# What can push a polar ceramic back?

This ceramic has been switched by a field, and the field is now off. Its antipolar phase is lower in energy, yet it stays polar because defects hold the phase boundaries. The black line in panel (b) shows the missing push: the pinning threshold $w$ minus the energy advantage $D_0$ that the antipolar phase already has. The numbers come from a model with round values typical of a modified lead zirconate titanate, not fitted to one specimen.

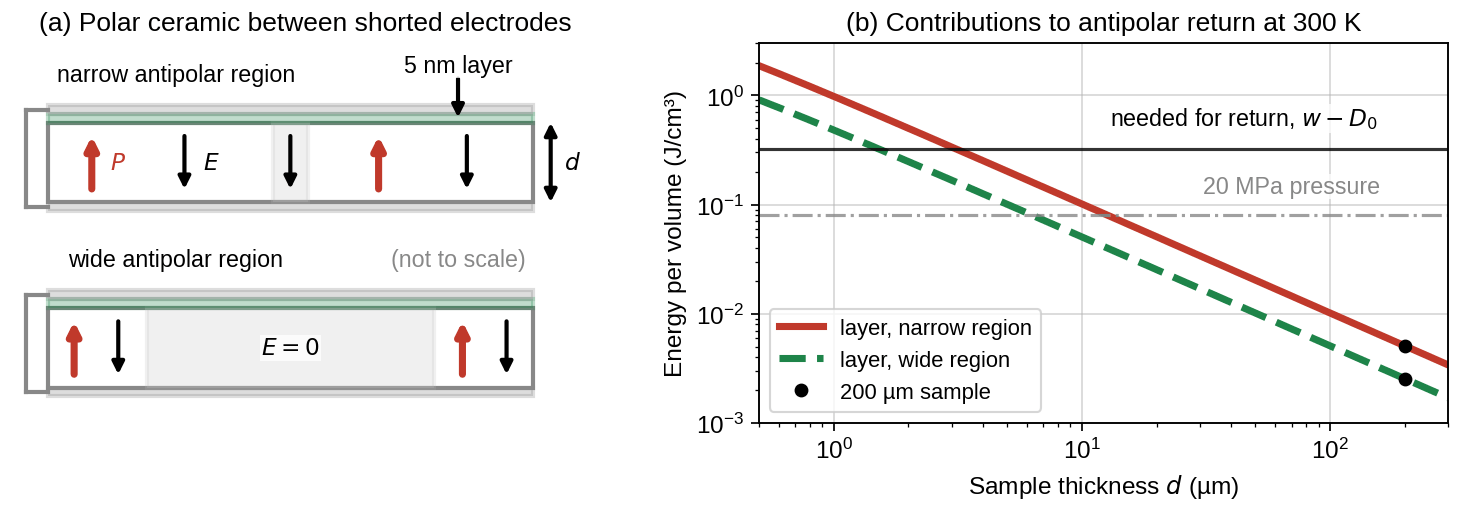

Start with the grey line. A pressure of 20 MPa favours the antipolar phase, taken here as 0.4 % smaller in volume. It supplies a quarter of the push, at any thickness. Pressure alone would have to reach about 80 MPa.

Now the green layer in panel (a), 5 nm of poor dielectric with an assumed permittivity of 50. It keeps the electrode charge slightly away from the polarization. With the electrodes shorted, the voltage across the layer must be balanced by an opposite one across the ceramic. That is the black arrow $E$, pointing against $P$. The same voltage over a thinner sample means a stronger field, so the curves in (b) fall as $1/d$.

Find the upper black dot, at 200 µm. It sits near 0.005 J/cm³, some sixty times below the black line. For a bulk sample, then, the layer is negligible. But on a $1/d$ line, sixty times more energy takes a sample sixty times thinner. Divide, and check your answer where red meets black. To the left of that crossing, a narrow antipolar region can grow with no voltage applied.

The dashed curve runs a factor of two lower. A narrow region still feels the field of its polar surroundings, and its growth gains $PE$ per volume. In a wide region the field has vanished, and only the stored field energy, $PE/2$, is released.

Last, look where red crosses grey, near 13 µm. In any thicker sample, 20 MPa of pressure pushes harder than the layer does, whether the antipolar region is narrow or wide.